Oxygen-pressure exponents in yttrium-doped ZrO₂

Problem

A model ZrO₂ crystal with yttrium density A = 10¹⁸ cm⁻³ is in equilibrium with oxygen at T = 1200 K. Write the oxygen pressure as P = p(O₂)/p°, with p° = 10⁵ Pa. The model has three premises.

1. Each Y³⁺ ion replaces a Zr⁴⁺ ion and is an acceptor of charge −e relative to the perfect lattice. Its density A is independent of P.

2. Oxygen vacancies, of density v, have relative charge +2e. Conduction electrons have density n. Holes, other defects and vacancy–yttrium pairs are left out.

3. The crystal is uniform and neutral, and the gas is ideal. Vacancies and electrons form ideal dilute solutions: v is small compared with the oxygen-site density N_O, and n is small compared with the effective conduction-band density of states N_C.

Assume N_O = 6 × 10²² cm⁻³, N_C = 2 × 10²⁰ cm⁻³ and a standard Gibbs energy of reduction ΔG° = 4.0 eV per vacancy at this temperature. All numerical results belong to this model.

(a) Derive the pressure dependence of v and n when electrons balance the vacancies, and when yttrium does.

(b) Find the exponents between these limits.

(c) Evaluate v and n from P = 1 down to P = 10⁻²⁰. Above what pressure does v exceed its yttrium-fixed value by less than the fraction δ = 0.01?

Solution

Step 1. The equilibrium condition

Predict: how many electrons remain when an O²⁻ ion leaves the lattice as neutral oxygen?

Two remain, so the reduction reaction is

O(lattice) ⇌ V_O²⁺ + 2e⁻ + ½O₂.

By premise 3, the chemical potentials are

μ_V = μ_V° + k_BT ln(v/N_O),
μ_e = E_C + k_BT ln(n/N_C),
μ_gas = μ_gas° + k_BT ln P.

Here μ_V refers to replacing a lattice oxygen by a vacancy, E_C is the conduction-band edge and k_B is Boltzmann's constant. Equilibrium requires μ_V + 2μ_e + ½μ_gas = 0. With ΔG° = μ_V° + 2E_C + ½μ_gas°, dividing by k_BT and exponentiating gives

v n² P^(1/2) = K, where K = N_O N_C² exp(−ΔG°/k_BT). (1)

Step 2. Charge neutrality

Predict: which second equation connects v and n?

The positive vacancy charge must cancel that of the electrons and acceptors:

2v = n + A. (2)

Eliminating v from (1) gives

n²(n + A) = 2·K P^(−1/2). (3)

The left side rises monotonically from zero without bound, so each pressure has one positive root n.

Step 3. The two limits

Predict: if electrons balance the vacancies, what power of n appears in (3)?

For n ≫ A the left side becomes n³, and (2) becomes n = 2v. Hence

n = (2·K)^(1/3) P^(−1/6), v = (K/4)^(1/3) P^(−1/6). (4)

Predict: if yttrium dominates, does n respond to pressure more strongly or less strongly?

For n ≪ A the left side of (3) becomes An². Hence

v = A/2, n = (2·K/A)^(1/2) P^(−1/4). (5)

Two yttrium atoms fix one vacancy. The electrons respond more strongly, because n² now carries the whole pressure dependence that it shared with v in (4).

Step 4. Between the limits

Define the exponents s_n = d ln n/d ln P and s_v = d ln v/d ln P at fixed T and A. Differentiating the logarithm of (3) gives

[2 + n/(n + A)] s_n = −1/2,

and (2) gives s_v = s_n n/(n + A). Therefore

s_n = −(n + A)/(6·n + 4·A), s_v = −n/(6·n + 4·A). (6)

Predict: what are the exponents when electrons and yttrium supply equal charge?

Setting n = A gives s_n = −1/5 and s_v = −1/10. By (3), this crossover lies at P_c = (K/A³)².

Step 5. The numbers

With k_BT = 0.1034 eV, the ratio ΔG°/k_BT is 38.68, and (1) gives K = 3.81 × 10⁴⁶ cm⁻⁹. The crossover is at P_c = 1.45 × 10⁻¹⁵.

Predict: which limit holds at P = 1?

This pressure lies far above P_c, so (5) applies:

v = 5.00 × 10¹⁷ cm⁻³,
n = (2·K/A)^(1/2) = (7.62 × 10⁴⁶ cm⁻⁹ / 10¹⁸ cm⁻³)^(1/2) = 2.76 × 10¹⁴ cm⁻³.

The ratio n/A = 2.76 × 10⁻⁴ confirms the condition n ≪ A. Solving (3) numerically, then using (2) and (6), gives the whole range:

P | n (cm⁻³) | v (cm⁻³) | s_n
1 | 2.76 × 10¹⁴ | 5.00 × 10¹⁷ | -0.250
10⁻⁴ | 2.76 × 10¹⁵ | 5.01 × 10¹⁷ | -0.250
10⁻⁸ | 2.72 × 10¹⁶ | 5.14 × 10¹⁷ | -0.247
10⁻¹² | 2.47 × 10¹⁷ | 6.24 × 10¹⁷ | -0.227
10⁻¹⁶ | 1.68 × 10¹⁸ | 1.34 × 10¹⁸ | -0.190
10⁻²⁰ | 8.81 × 10¹⁸ | 4.91 × 10¹⁸ | -0.173

Both densities are largest in the last row, where n/N_C = 0.044 and v/N_O = 8.2 × 10⁻⁵, consistent with premise 3.

Step 6. The range fixed by yttrium

Predict: how large is n when v = (1 + δ)A/2?

Equation (2) gives n = δA. Substituting this in (3) yields

P_δ = [2·K/(δ²(1 + δ)A³)]² = 5.69 × 10⁻⁷.

Above p(O₂) = 0.0569 Pa, the model's vacancy density therefore stays within the fraction δ of A/2 = 5.00 × 10¹⁷ cm⁻³, and the electron exponent lies between -0.2488 and −1/4.

Step 3 gave two limits for n, which the figure compares with the full solution of (2) and (3) for n and v at T = 1200 K and A = 10¹⁸ cm⁻³. The electron density passes smoothly from the P^(−1/6) line at low pressure to the P^(−1/4) line at high pressure, bending near P_c = 1.45 × 10⁻¹⁵, where n = v = A. The vacancy density levels off at A/2 and lies within the fraction δ of it above P_δ = 5.69 × 10⁻⁷.

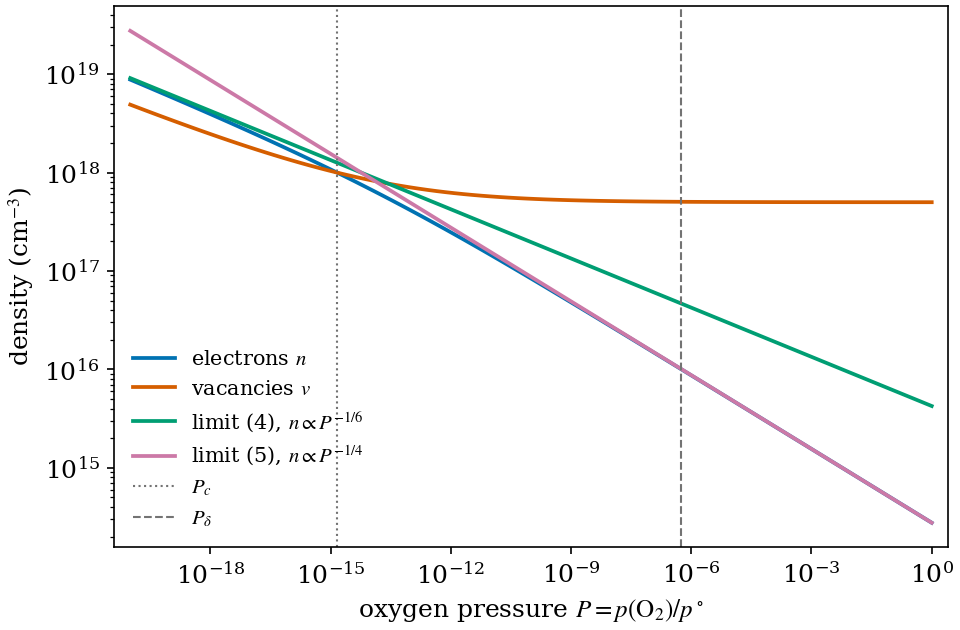

